\section*{Resolution limit of the alternating phase-shifting grating}

\textbf{Premises.} Lengths are wafer-scale and $\lambda$ is the vacuum wavelength. Clear spaces of width $w$, $0<w\le p$, repeat at the printed pitch $p$ with alternating phases $0$ and $\pi$. The mask is thin, its image scalar, focused and free of aberration. The pupil transmits fully up to the numerical aperture $\mathrm{NA}$, edge included. The source is a uniform incoherent disc filling a fraction $\sigma<1$ of the pupil radius.

\subsection*{Statement}

The two characteristic pitches are
\begin{equation}
p_0=\frac12\,\frac{\lambda}{\mathrm{NA}},\qquad
p_{\rm full}=\frac{p_0}{1-\sigma}.
\label{eq:limits}
\end{equation}
For $p<p_0$ the image has no modulation, whatever $\sigma$ is. Both first orders pass for every source point if and only if $p\ge p_{\rm full}$.

Let $f=p_0/p$. For $0<\sigma<1/2$ and $1-\sigma\le f\le1$ the contrast $V=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ is
\begin{equation}
V=\begin{cases}
2-\pi\sigma^2/A, & f\le\sqrt{1-\sigma^2},\\
\left(2\arccos f-2f\sqrt{1-f^2}\right)/A, & f\ge\sqrt{1-\sigma^2},
\end{cases}
\label{eq:V}
\end{equation}
where $A$ is the source area for which one given first order passes, in units of the squared pupil radius:
\begin{equation}
\begin{aligned}
A={}&\sigma^2\arccos\frac{f^2+\sigma^2-1}{2f\sigma}+\arccos\frac{f^2+1-\sigma^2}{2f}\\
&-\tfrac12\sqrt{(1+\sigma-f)(f+\sigma-1)(f+1-\sigma)(1+\sigma+f)} .
\end{aligned}
\label{eq:A}
\end{equation}

\subsection*{Numbers}

For a scanner with $\lambda=157$ nm, $\mathrm{NA}=0.85$ and $\sigma=0.25$:

\begin{center}
\begin{tabular}{lll}
Crossover & Pitch & Value (nm)\\ \hline
First light & $p_0/(1+\sigma)$ & 73.9\\
Modulation begins & $p_0$ & 92.4\\
Branches of $V$ meet & $p_0/\sqrt{1-\sigma^2}$ & 95.4\\
$V=1/2$ & from \eqref{eq:V} & 100\\
Full two-beam image & $p_0/(1-\sigma)$ & 123\\
Third-order positions enter & $3p_0/(1+\sigma)$ & 222
\end{tabular}
\end{center}

At the meeting point of the branches $V=0.195$.

\subsection*{Proof}

\textbf{Orders.} The mask period is $2p$, so order $m$ has spatial frequency $m/(2p)$ and amplitude
\begin{equation}
c_m=\frac{1-(-1)^m}{\pi m}\sin\frac{\pi m w}{2p}\quad(m\ne0),\qquad c_0=0 .
\end{equation}
Even orders vanish and $c_1=c_{-1}>0$. In units of the pupil radius $\mathrm{NA}/\lambda$, order $m$ from source point $\mathbf s$ lies at $\mathbf s+mf\hat{\mathbf x}$.

\textbf{Cut-off.} Distinct odd orders are at least $2f$ apart. For $f>1$ this exceeds the pupil diameter, so at most one order passes per source point, and the image is uniform.

\textbf{Full passage.} The largest distance of a first order from the pupil centre is $f+\sigma$, reached at the source edge on the $x$ axis. The condition $f+\sigma\le1$ gives $p_{\rm full}$.

\textbf{Contrast.} Third orders are absent if $3f>1+\sigma$, which holds throughout $f\ge1-\sigma$ when $\sigma<1/2$. Let both first orders pass for a source area $B$. Summing intensities over the source gives
\begin{equation}
I(x)\propto 2c_1^2\left[A+B\cos(2\pi x/p)\right],\qquad V=B/A .
\end{equation}
If $\sigma^2+f^2\le1$, every source point sends at least one first order through the pupil, so $A+(A-B)=\pi\sigma^2$. If $\sigma^2+f^2\ge1$, the overlap of the two unit discs centred at $\pm f\hat{\mathbf x}$ lies inside the source, so $B$ is that whole overlap. This proves \eqref{eq:V}; \eqref{eq:A} is the overlap of discs of radii $\sigma$ and 1 at distance $f$.

\subsection*{Scaling and regimes}

\textbf{Dimensional analysis.} The aperture enters through the frequency $\mathrm{NA}/\lambda$, which leaves the groups $p\,\mathrm{NA}/\lambda$, $\sigma$ and $w/p$. With first orders alone, $w/p$ cancels from $V$.

\textbf{Pitch.} Just above cut-off, put $\delta=1-f$ and $f=\cos\theta$. The overlap is $2\theta-\sin2\theta\simeq4\theta^3/3$ with $\theta^2\simeq2\delta$, hence at fixed $\sigma>0$
\begin{equation}
V\simeq\frac{8\sqrt2}{3A(f=1)}\,\delta^{3/2}.
\end{equation}
Just below $p_{\rm full}$, put $\epsilon=f-(1-\sigma)$. Each pupil edge removes from the source a cap of width $\epsilon-\tfrac12y^2(1/\sigma-1)$; integration over $y$ gives
\begin{equation}
1-V\simeq\frac{4}{3\pi\sigma^2}\sqrt{\frac{2\sigma}{1-\sigma}}\;\epsilon^{3/2}.
\end{equation}
For $p<p_0/(1+\sigma)$ no order passes. For large $p$ and an axial source point, $N=2\lfloor(1+p/p_0)/2\rfloor$ odd-order positions lie in the pupil, so $N=p/p_0$ to within one; orders with $c_m=0$ carry no light.

\textbf{Source filling.} For small $\sigma$, $p_{\rm full}=p_0(1+\sigma+\dots)$, and the branches meet at $V\simeq8\sigma/(3\pi)$. As $\sigma\to1$, $p_{\rm full}$ diverges as $1/(1-\sigma)$. The crossover is $\sigma=1/2$: there $p_{\rm full}=2p_0$ coincides with the entry of the third-order positions.

$\sigma$ is varied in the plot of the characteristic pitches, with $\lambda=157$ nm and $\mathrm{NA}=0.85$ held fixed. The onset of modulation stays at $p_0$, while the pitch for full passage of both first orders rises with $\sigma$. The range between full passage and the entry of the third-order positions narrows as the source is filled and closes at $\sigma=1/2$.

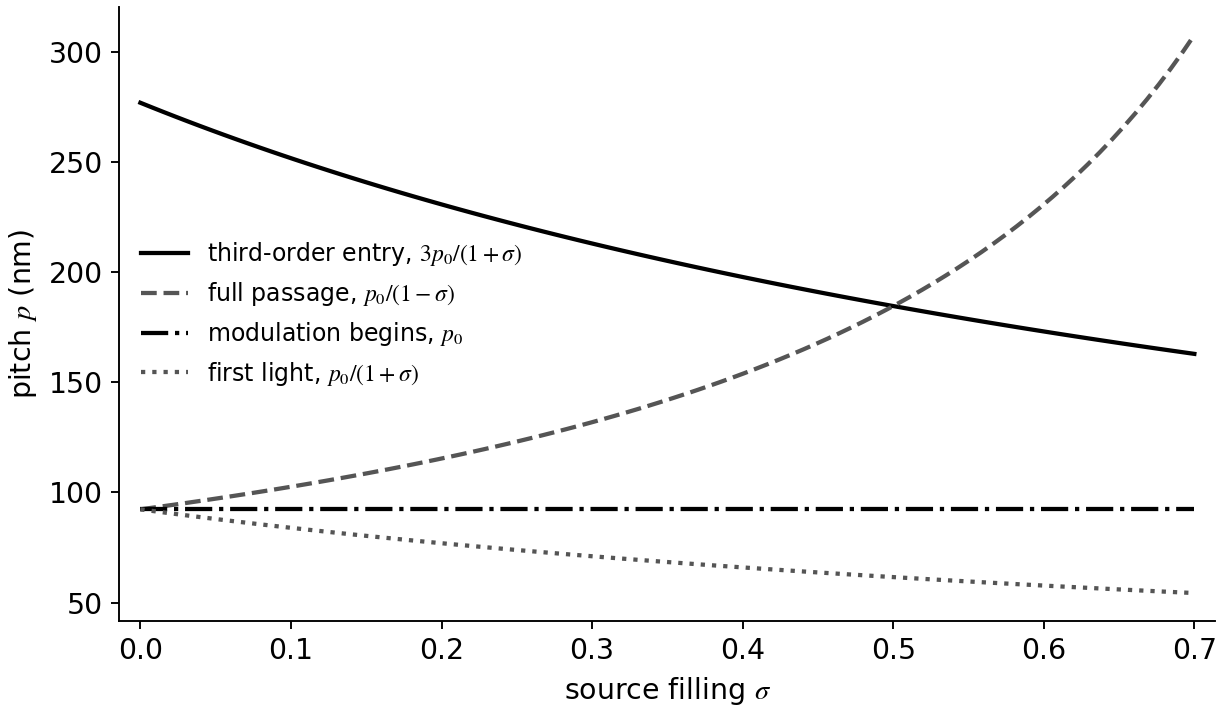

\textbf{Aperture and wavelength.} Both pitches are proportional to $\lambda/\mathrm{NA}$. With $\mathrm{NA}=n\sin\alpha$ in an image medium of index $n$,
\begin{equation}
p_0\simeq\frac{\lambda}{2n\alpha}\left(1+\frac{\alpha^2}{6}\right)\ (\alpha\to0),\qquad
p_0\simeq\frac{\lambda}{2n}\left(1+\frac{\gamma^2}{2}\right)\ (\gamma=\tfrac{\pi}{2}-\alpha\to0).
\end{equation}
The pitch $p_0$ equals $\lambda$ at $\mathrm{NA}=1/2$.

\textbf{Space width.} For narrow spaces $c_1\simeq(w/p)[1-\pi^2w^2/(24p^2)]$; for $w\to p$, $c_1\simeq(2/\pi)[1-\pi^2(1-w/p)^2/8]$. The width changes the brightness of the two-beam image, while $p_0$ and $p_{\rm full}$ stay fixed.